Dear colleague,

At half filling the repulsive Hubbard model on a bipartite lattice obeys two inequalities at every wavevector and temperature: its charge susceptibility is at most $1/U$ and its on-site pair susceptibility is at most $1/(2U)$. Here is the full argument, first for spin in the attractive model, then for charge and pairs in the repulsive one.

## Premises and conventions

The lattice is simple cubic with $N=L^3$ sites, $L\ge 4$ even, periodic boundaries and lattice constant 1. It splits into two sublattices with $\epsilon_r=\pm1=e^{iQ\cdot r}$, $Q=(\pi,\pi,\pi)$. For $t,U>0$ define

$$H_\pm=-t\sum_{\langle rs\rangle\sigma}(c^\dagger_{r\sigma}c_{s\sigma}+\text{h.c.})\pm U\sum_r\left(n_{r\uparrow}-\tfrac12\right)\left(n_{r\downarrow}-\tfrac12\right).$$

$H_+$ is repulsive and $H_-$ attractive. The symmetric interaction already contains the chemical potential. Averages are grand canonical, with $\beta=1/(k_BT)$ and $Z=\mathrm{Tr}\,e^{-\beta H}$. For an operator $A$ with $\langle A\rangle=0$,

$$\chi_A=\int_0^\beta d\tau\,\langle A^\dagger(\tau)A\rangle,\qquad A^\dagger(\tau)=e^{\tau H}A^\dagger e^{-\tau H}.$$

For Hermitian $A$ this is the linear response of $\langle A\rangle$ to $\varphi$ in $H-\varphi A$, and

$$\ln\mathrm{Tr}\,e^{-\beta(H-\varphi A)}=\ln Z+\tfrac12\beta\varphi^2\chi_A+O(\varphi^3).\tag{1}$$

## Step 1: Gaussian domination for attraction

Let $m_r=n_{r\uparrow}-n_{r\downarrow}$. Since $n_{r\sigma}^2=n_{r\sigma}$,

$$\left(n_{r\uparrow}-\tfrac12\right)\left(n_{r\downarrow}-\tfrac12\right)=\tfrac14-\tfrac12m_r^2 .$$

Up to a constant, which changes no average, $H_-=K+\frac U2\sum_r m_r^2$, where $K$ is the hopping. Insert a real number $h_r$ at each site:

$$H(h)=K+\frac U2\sum_r(m_r-h_r)^2,\qquad Z(h)=\mathrm{Tr}\,e^{-\beta H(h)} .$$

The claim is $Z(h)\le Z(0)$.

By the Trotter formula, with $\delta=\beta/M$,

$$Z(h)=\lim_{M\to\infty}\mathrm{Tr}\Big[e^{-\delta K}\prod_re^{-\delta U(m_r-h_r)^2/2}\Big]^M .$$

In each factor use the Gaussian integral

$$e^{-\delta Uy^2/2}=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi\delta U}}\,e^{-x^2/(2\delta U)}\,e^{ixy},\qquad y=m_r-h_r,$$

with a separate variable $x_{rl}$ for site $r$ and time slice $l$. Now $e^{ixm_r}=e^{ixn_{r\uparrow}}e^{-ixn_{r\downarrow}}$, and $K$ is a sum of an up part and a down part. All these operators conserve the number of each spin, so the trace factorises into $D(x)\,D(-x)$, with

$$D(x)=\mathrm{Tr}_\uparrow\prod_{l=1}^M\Big[e^{-\delta K_\uparrow}\prod_re^{ix_{rl}n_{r\uparrow}}\Big].$$

The down trace has the same form because both spins hop alike. In the occupation basis $K_\uparrow$ and $n_{r\uparrow}$ are real matrices, so $D(-x)=D(x)^*$. With $dP(x)$ the positive Gaussian weight,

$$Z(h)=\lim_{M\to\infty}\int dP(x)\,|D(x)|^2\,e^{-i\sum_{rl}x_{rl}h_r}.$$

The phase has modulus 1 and everything else is non-negative. Dropping the phase gives $Z(h)\le Z(0)$.

## Step 2: from domination to a susceptibility

Replace $h$ by $sh$ and set $A=\sum_rh_rm_r$. Expanding the square,

$$H(sh)=H(0)-sUA+\tfrac12s^2U\sum_rh_r^2 .$$

Exchanging up and down reverses $m_r$, so $\langle A\rangle=0$ and (1) applies with $\varphi=sU$:

$$0\ge\ln\frac{Z(sh)}{Z(0)}=\frac{\beta s^2}2\Big[U^2\chi_A-U\sum_rh_r^2\Big]+O(s^3).$$

Divide by $s^2$ and let $s\to0$:

$$\chi_A\le\frac1U\sum_rh_r^2 .$$

For complex coefficients $a_r=f_r+ig_r$, the mixed terms of the real and imaginary parts cancel, because cyclicity of the trace makes the Duhamel form symmetric. The two real bounds add, so $\sum_r a_rm_r$ has susceptibility at most $\sum_r|a_r|^2/U$. The choice $a_r=N^{-1/2}e^{-iq\cdot r}$ gives

$$\boxed{\chi_m(q)\le\frac1U\quad\text{for }H_-,\ \text{all }q,\ \text{all }T>0.}$$

## Step 3: charge in the repulsive model

Shiba's unitary map $W$ leaves up electrons alone and acts on down electrons as $W^\dagger c_{r\downarrow}W=\epsilon_rc^\dagger_{r\downarrow}$. For neighbours $\epsilon_r\epsilon_s=-1$, hence

$$c^\dagger_{r\downarrow}c_{s\downarrow}\to-c_{r\downarrow}c^\dagger_{s\downarrow}=c^\dagger_{s\downarrow}c_{r\downarrow},$$

and the hopping is unchanged. Also $n_{r\downarrow}\to1-n_{r\downarrow}$, which reverses the interaction. Therefore

$$W^\dagger H_+W=H_-,\qquad W^\dagger(n_r-1)W=m_r,\qquad n_r=n_{r\uparrow}+n_{r\downarrow}.$$

It follows that $\langle n_r\rangle=1$, which is half filling. With $\rho_q=N^{-1/2}\sum_re^{-iq\cdot r}(n_r-1)$, Step 2 becomes

$$\boxed{\chi_c(q)\le\frac1U\quad\text{for }H_+ .}$$

## Step 4: on-site pairs

Define $J^z_r=\frac12(n_r-1)$ and $J^+_r=J^x_r+iJ^y_r=\epsilon_rc^\dagger_{r\uparrow}c^\dagger_{r\downarrow}$. Under $W$ they become the ordinary spin components $S^z_r$ and $S^+_r=c^\dagger_{r\uparrow}c_{r\downarrow}$. Since $H_-$ is invariant under global spin rotations, the $x$, $y$ and $z$ components of $J$ have equal susceptibilities. Mixed $xy$ terms vanish, because a half-turn about $x$ reverses $J^y$ alone of the two.

The pair operator is $\Delta_r=c_{r\downarrow}c_{r\uparrow}=\epsilon_r(J^x_r-iJ^y_r)$, and $\Delta_q=N^{-1/2}\sum_re^{-iq\cdot r}\Delta_r$. The factor $\epsilon_r$ shifts $q$ by $Q$. Each component contributes $\frac14\chi_c(q+Q)$, so

$$\boxed{\chi_\Delta(q)=\tfrac12\chi_c(q+Q)\le\frac1{2U}\quad\text{for }H_+ .}$$

## Step 5: no charge or pair order

Long-range charge order at $q$ means that $S_c(q)=\langle\rho_q^\dagger\rho_q\rangle$ grows in proportion to $N$. To bound it, let $p_n=e^{-\beta E_n}/Z$ and, in the eigenbasis of $H_+$,

$$g_{mn}=|\langle m|\rho_q|n\rangle|^2\,\frac{p_n-p_m}{E_m-E_n}\ge0,$$

with the limit $\beta p_n$ for the fraction at equal energies. Then $\chi_c=\sum g_{mn}$. Because $\rho_q$ and $\rho_q^\dagger$ commute,

$$S_c=k_BT\sum_{mn}g_{mn}\,z_{mn}\coth z_{mn},\qquad z_{mn}=\tfrac12\beta(E_m-E_n).$$

For $z>0$, $z(\coth z-1)=2z/(e^{2z}-1)\le1$, so $z\coth z\le1+|z|$ for either sign. The Cauchy–Schwarz inequality then gives

$$S_c\le k_BT\,\chi_c+\tfrac12\sqrt{\chi_cf},\qquad f=\sum_{mn}g_{mn}(E_m-E_n)^2=\langle[\rho_q^\dagger,[H_+,\rho_q]]\rangle .$$

The interaction commutes with $\rho_q$. The hopping gives, with $a_r=N^{-1/2}e^{-iq\cdot r}$,

$$f=t\sum_{\langle rs\rangle}|a_r-a_s|^2\Big\langle\sum_\sigma(c^\dagger_{r\sigma}c_{s\sigma}+\text{h.c.})\Big\rangle .$$

Each spin's bond operator has eigenvalues between $-1$ and 1, so the average is at most 2. There are $3N$ bonds and $|a_r-a_s|^2\le4/N$, hence $f\le24t$ and

$$S_c(q)\le\frac{k_BT}U+\sqrt{\frac{6t}U}.\tag{2}$$

The right side does not grow with $N$ and stays finite as $T\to0$: charge order is excluded. By the rotation of Step 4, $\frac12\langle\Delta_q^\dagger\Delta_q+\Delta_q\Delta_q^\dagger\rangle=\frac12S_c(q+Q)$, so on-site pair order is excluded too.

Spin in $H_+$ escapes this bound. For one isolated site ($t=0$) the susceptibilities of $n-1$ and $m$ are

$$\chi_c=\frac{\beta}{1+e^{\beta U/2}},\qquad\chi_m=\frac{\beta}{1+e^{-\beta U/2}}.$$

The second exceeds $\beta/2$, and thus $1/U$ once $\beta U>2$.

$\beta U$ is varied in the plot of these two susceptibilities, each multiplied by $U$, for the isolated repulsive site with $t=0$ held fixed. The charge curve stays below the bound throughout and falls again at large $\beta U$, whereas the spin curve keeps rising and crosses the bound already at $\beta U\approx$ 1.48.

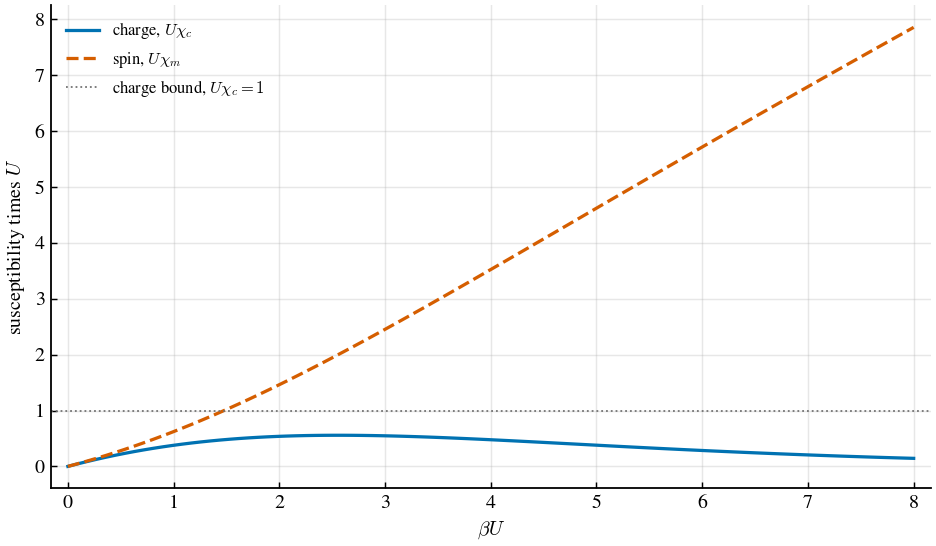

## Numbers for a cubic lattice near its Néel temperature

Take a model Mott oxide with one half-filled band and assumed parameters $t$ = 0.1 eV and $U$ = 0.8 eV. The assumed temperature, 400 K, stands for a point near the Néel temperature; the bounds hold on either side of the transition. They give

- charge: $\chi_c(q)\le$ 1.25 eV⁻¹ per site;
- pairs: $\chi_\Delta(q)\le$ 0.625 eV⁻¹ per site.

Suppose you apply a weak potential energy $v\cos(q\cdot r)$ with assumed amplitude $v$ = 10 meV. By translation symmetry the linear density response has the same profile and amplitude $\chi_c(q)v$, at most 0.0125 electrons per site, whichever $q$ you choose.

For spontaneous charge order, (2) gives $S_c(Q)\le$ 0.909. With an assumed edge of $L$ = 100 sites, the root-mean-square staggered charge per site, $\sqrt{S_c(Q)/N}$, is at most 9.53 × 10⁻⁴. A perfect alternation of empty and doubly occupied sites would give 1. In this model, then, a diverging staggered susceptibility at the Néel transition cannot be that of charge or on-site pairs: neither of these exceeds its ceiling above.